\section{Steps and the migration length before desorption}

A molecule adsorbed on a crystal face hops between equivalent sites until it desorbs. With total hop rate $k_m$, desorption rate $k_d$ and hop length $a$, its migration length on a uniform square net is
\begin{equation}
L=\sqrt{D\tau}=\frac a2\sqrt{\frac{\nu_m}{\nu_d}}\;
\exp\!\left(\frac{E_d-E_m}{2k_BT}\right),
\label{eq:L}
\end{equation}
where $k_m=\nu_m e^{-E_m/k_BT}$, $k_d=\nu_d e^{-E_d/k_BT}$ and $\tau=1/k_d$. This appendix drops the assumption that every hop meets the same barrier. Parallel atomic steps with a raised barrier take its place, and the correction is evaluated for a model molecule on a triangular net, laid out after CO on Pt(111).

\subsection{The uniform net}

The rate $k_m$ counts hops to all nearest neighbours together, and each neighbour is reached with equal probability. Let $x$ be the displacement along a fixed direction in the surface. On a square net and on a triangular net alike, the mean of $x^2$ for one hop is $a^2/2$, whatever the direction chosen. If successive hops are independent, the mean squares add:
\begin{equation}
\langle x^2\rangle = k_m t\,\frac{a^2}{2}=2Dt,\qquad D=\frac{a^2k_m}{4}.
\label{eq:D}
\end{equation}
Inserting the two rates into $\sqrt{D/k_d}$ gives Eq.~\eqref{eq:L}, which therefore holds on both nets when $\nu_m$ belongs to the total hop rate.

The residence time has the distribution $k_d e^{-k_dt}$. Averaging $4Dt$ over it gives a mean square displacement in the plane of $4D\tau=4L^2$. The root-mean-square distance between arrival and desorption is thus $2L$, and the root-mean-square displacement along one direction is $\sqrt2\,L$.

For prefactors and energies that do not depend on temperature,
\begin{equation}
\frac{d\ln L}{dT}=-\frac{E_d-E_m}{2k_BT^2},
\label{eq:slope}
\end{equation}
so $L$ shrinks on heating if $E_d>E_m$.

\subsection{Where the assumption enters}

The displacement after $n$ hops is a sum of hop vectors, and its square contains cross terms between different hops. Equation~\eqref{eq:D} omits them. They vanish on the uniform net because the mean displacement of the next hop is zero at every site, whatever path led there.

A raised barrier towards one neighbour spoils this. From a site beside the barrier the molecule hops away from the barrier more often than across it, so the mean displacement of its next hop is not zero. A molecule that has walked up to the barrier tends to be sent back, and the cross terms become negative. The barrier therefore acts twice: it lowers the mean hop rate, and it correlates the hops.

\subsection{Model of the stepped surface}

Let straight steps run parallel to rows of sites, with $N\ge3$ rows on each terrace. Neighbouring rows lie a distance $b$ apart, measured perpendicular to the steps along the mean surface. A molecule leaves its row for each adjacent row at rate $r$ on the terrace. The two nets give
\begin{equation}
\begin{aligned}
\text{triangular: }& b=\tfrac{\sqrt3}{2}a,\quad r=\tfrac13k_m,\\
\text{square: }& b=a,\quad r=\tfrac14k_m,
\end{aligned}
\label{eq:nets}
\end{equation}
where the steps follow close-packed rows of the triangular net or nearest-neighbour rows of the square net. In both cases $rb^2=D$.

Across a step the saddle point lies higher by $\Delta>0$. The crossing rate is then $qr$ in both directions, with
\begin{equation}
q=e^{-\Delta/k_BT}.
\label{eq:q}
\end{equation}
A crossing also advances the molecule by $b$. All sites have the same binding energy and the same desorption rate $k_d$. Arrival from the gas is equally probable in every row. The adsorbate is dilute, so molecules do not influence one another.

\subsection{Equations from the first event}

Let $X$ be the displacement perpendicular to the steps between arrival and desorption. For a start in row $j$, write $g_j=\langle X\rangle$ and $h_j=\langle X^2\rangle$. The rate from row $j$ to an adjacent row $k$ is $r_{jk}$, and the displacement is $d_{jk}=\pm b$. Rows are counted periodically, so row $N+1$ is row 1 of the next terrace.

The first event is either desorption, which adds nothing, or a hop, after which the walk starts afresh from row $k$. Weighting these outcomes by their rates gives
\begin{align}
k_dg_j&=v_j+\sum_k r_{jk}(g_k-g_j),\qquad v_j=\sum_k r_{jk}d_{jk},
\label{eq:g}\\
k_dh_j&=\sum_k r_{jk}\left(d_{jk}^2+2d_{jk}g_k+h_k-h_j\right).
\label{eq:h}
\end{align}
Now average Eq.~\eqref{eq:h} over the $N$ rows. Since $r_{jk}=r_{kj}$, the differences $h_k-h_j$ cancel. Since $d_{jk}=-d_{kj}$, the middle term becomes $-2\sum_kg_kv_k$. Hence
\begin{equation}
k_d\langle X^2\rangle=\frac{2b^2r(N-1+q)}{N}-\frac2N\sum_{j=1}^N g_jv_j .
\label{eq:X2}
\end{equation}
The first term is the mean rate of hops between rows times $b^2$. The second holds the cross terms.

\subsection{Solution}

The drift $v_j$ vanishes except beside the steps, where $v_1=br(1-q)$ and $v_N=-v_1$. In the interior, Eq.~\eqref{eq:g} reads $k_dg_j=r(g_{j+1}+g_{j-1}-2g_j)$. Its solution antisymmetric about the middle of the terrace is
\begin{equation}
g_j=A\sinh\!\left[\kappa\left(\tfrac{N+1}{2}-j\right)\right],\qquad
2\sinh\frac\kappa2=\sqrt{\frac{k_d}{r}} .
\label{eq:gj}
\end{equation}
Let $\tilde g_{N+1}$ be the value that this formula gives at $j=N+1$. Row $N$ obeys Eq.~\eqref{eq:g} if
\begin{equation}
\tilde g_{N+1}-g_N=q(g_1-g_N)-b(1-q).
\label{eq:edge}
\end{equation}
Row 1 gives the same condition by antisymmetry. With the abbreviations
\begin{equation}
S=\sinh\frac{\kappa(N-1)}2,\qquad C=\cosh\frac{\kappa N}2,\qquad
s=\sinh\frac\kappa2,
\label{eq:abbr}
\end{equation}
the left side of Eq.~\eqref{eq:edge} is $-2ACs$, and $g_1-g_N=2AS$. Therefore
\begin{equation}
A=\frac{b(1-q)}{2(Cs+qS)} .
\label{eq:A}
\end{equation}
Define the perpendicular migration length by $L_\perp^2=\langle X^2\rangle/2$, which reduces to $L^2$ on the uniform net. Inserting $g_1=-g_N=AS$ into Eq.~\eqref{eq:X2} and using $b^2r/k_d=L^2$ gives
\begin{equation}
\frac{L_\perp^2}{L^2}=\frac1N\left[N-1+q-\frac{(1-q)^2S}{qS+Cs}\right].
\label{eq:full}
\end{equation}
For $q=1$ the right side is 1, as it must be without a step barrier.

\subsection{The first correction}

Let the migration length become long compared with the terrace width $W=Nb$, at fixed $N$ and $q>0$. Then $\kappa\to0$, with $S\to\kappa(N-1)/2$ and $Cs\to\kappa/2$. The bracket in Eq.~\eqref{eq:full} tends to
\begin{equation}
N-1+q-\frac{(1-q)^2(N-1)}{1+q(N-1)}=\frac{qN^2}{1+q(N-1)},
\label{eq:algebra}
\end{equation}
and the length follows as
\begin{equation}
L_\perp=\frac{L}{\sqrt{1+w}},\qquad
w=\frac{e^{\Delta/k_BT}-1}{N}.
\label{eq:Lperp}
\end{equation}
Expansion for small $w$ yields the first correction:
\begin{equation}
\boxed{\;L_\perp= L\left[1-\frac{e^{\Delta/k_BT}-1}{2N}+\dots\right]\;}
\label{eq:first}
\end{equation}
By Taylor's theorem the omitted part of the bracket is positive and smaller than $3w^2/8$.

Equation~\eqref{eq:Lperp} has a simple reading. Crossing one terrace and one step takes $N-1$ ordinary links and one slow link, whose resistance is $1/q$ times larger. Resistances in series add, so a step acts like an extra terrace strip of width
\begin{equation}
\ell_s=b\left(e^{\Delta/k_BT}-1\right),\qquad w=\frac{\ell_s}{W}.
\label{eq:ls}
\end{equation}

The correlation between hops carries weight here. If the cross terms were left out of Eq.~\eqref{eq:X2}, the relative reduction of the length to first order in $1/N$ would be $(1-q)/(2N)$. Equation~\eqref{eq:first} has $(1-q)/(2Nq)$. Averaging the hop rate alone thus underestimates the first correction by the factor $e^{\Delta/k_BT}$.

\subsection{Three consequences}

\paragraph{Blocked steps.} For $q=0$ the molecule stays on its terrace. The limit $\kappa\to0$ of Eq.~\eqref{eq:full} then gives a finite length:
\begin{equation}
L_\perp^2\to\frac{b^2(N^2-1)}{12}.
\label{eq:blocked}
\end{equation}
This is the variance of a position spread evenly over $N$ rows. Start and end are independent in this limit, so $\langle X^2\rangle$ is twice that variance. The terrace width has replaced the kinetic parameters.

\paragraph{Motion along the steps.} On the square net the motion along the steps is unchanged. On the triangular net a hop between rows also moves the molecule by $\pm a/2$ along them, with both signs equally probable. Hops within a row contribute $k_ma^2/6$ to the diffusion coefficient, and hops between rows contribute $(k_ma^2/12)(N-1+q)/N$. The parallel length is therefore
\begin{equation}
L_\parallel=L\sqrt{1-\frac{1-q}{3N}} .
\label{eq:par}
\end{equation}
Since $q>0$, the ratio $L_\parallel/L$ stays above $\sqrt{1-1/(3N)}$ however large $\Delta$ is.

\paragraph{Deeper sites.} Let some sites bind more strongly by $\varepsilon_j$, while the energies of all saddle points and of the desorption threshold stay fixed. All rates out of such a site, desorption included, are then multiplied by $e^{-\varepsilon_j/k_BT}$ if the prefactors do not change. The probabilities of the possible next events remain the same. For a given starting site, so does the distribution of the point of desorption. Such sites lengthen the stay but leave $L_\perp$ as it is. The correction derived here comes from the height of the saddle at the step, with $\Delta$ measured from the terrace saddle.

\subsection{Temperature dependence}

With $\beta=1/k_BT$, Eq.~\eqref{eq:Lperp} gives
\begin{equation}
\frac{d\ln L_\perp}{d\beta}=\frac{E_d-E_m-f\Delta}{2},\qquad
f=\frac{e^{\beta\Delta}}{N-1+e^{\beta\Delta}} .
\label{eq:fT}
\end{equation}
Here $f$ is the share of the series resistance that sits at the step. The perpendicular length shrinks on heating if $E_d-E_m>f\Delta$. This replaces the condition $E_d>E_m$ of the uniform net. Since $f<1$, the inequality $E_d-E_m\ge\Delta$ is sufficient. Heating lowers $w$ and so brings $L_\perp/L$ closer to 1, even while both lengths shrink.

\subsection{Size of the correction at 450 K}

The model molecule moves on a triangular net with an assumed hop length $a=0.28$ nm. Its assumed barriers are $E_m=0.3$ eV and $E_d=1.4$ eV, and the assumed ratio of prefactors is $\nu_d/\nu_m=1000$. Each terrace has an assumed number of $N=100$ rows, and the assumed extra barrier at a step is $\Delta=0.1$ eV. The results below belong to this model, not to a measured Pt(111) surface.

Equation~\eqref{eq:L} gives $L=6.40$ $\mu$m. The terrace width is $W=24.2$ nm, so the migration length spans 264 terrace widths. The extra strip of Eq.~\eqref{eq:ls} is $\ell_s=2.95$ nm wide, which makes $w=0.122$.

The first correction in Eq.~\eqref{eq:first} is a reduction by 6.09\%. Equation~\eqref{eq:Lperp}, which keeps all orders in $w$, gives $L_\perp/L=0.944$, a reduction by 5.59\%. Equation~\eqref{eq:full}, with the finite value of $\kappa$ inserted, gives $L_\perp/L=0.944$. The perpendicular length is thus $L_\perp=6.04$ $\mu$m.

Without the cross terms the estimated first correction would have been 0.462\%, too small by a factor of 13.2. Along the steps, Eq.~\eqref{eq:par} gives a reduction by 0.154\%.

The barrier enters $w$ exponentially. Table~\ref{tab:steps} varies $\Delta$ over further assumed values at the same $N$ and temperature.

\begin{table}[h]
\caption{Ratio $L_\perp/L$ for the model at 450 K with $N=100$.}
\label{tab:steps}
\begin{tabular}{cccc}
$\Delta$ (eV) & $w$ & $1-w/2$ & $(1+w)^{-1/2}$\\
\hline
0.05 & 0.026 & 0.987 & 0.987\\
0.1 & 0.122 & 0.939 & 0.944\\
0.15 & 0.469 & 0.766 & 0.825\\
0.2 & 1.727 & 0.136 & 0.606
\end{tabular}
\end{table}

In the last row $w$ exceeds 1. The step then resists the passage more than the terrace does, and the closed form in Eq.~\eqref{eq:Lperp} has to replace its first-order expansion.

The plot below shows $L_\perp/L$ against $\Delta$ at 450 K for $N=100$, with the other parameters of the model unchanged. The first correction follows the full result of Eq.~\eqref{eq:full} for low step barriers and falls well below it for high ones. If the cross terms in Eq.~\eqref{eq:X2} are left out, the ratio stays close to 1 over the whole range, and nearly all of the reduction is missed.

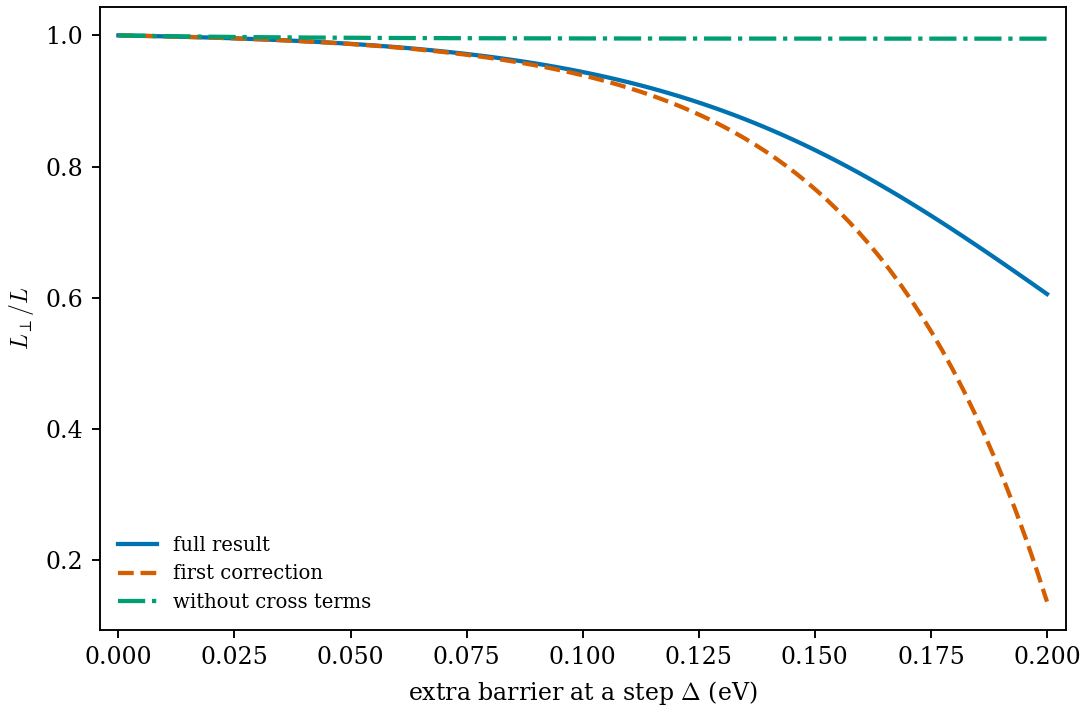

For $\Delta=0.1$ eV the step holds the share $f=0.117$ of the resistance, and $f\Delta=11.7$ meV. The difference $E_d-E_m=1.10$ eV is larger, so the perpendicular length of the model shrinks on heating at 450 K, as the uniform length does.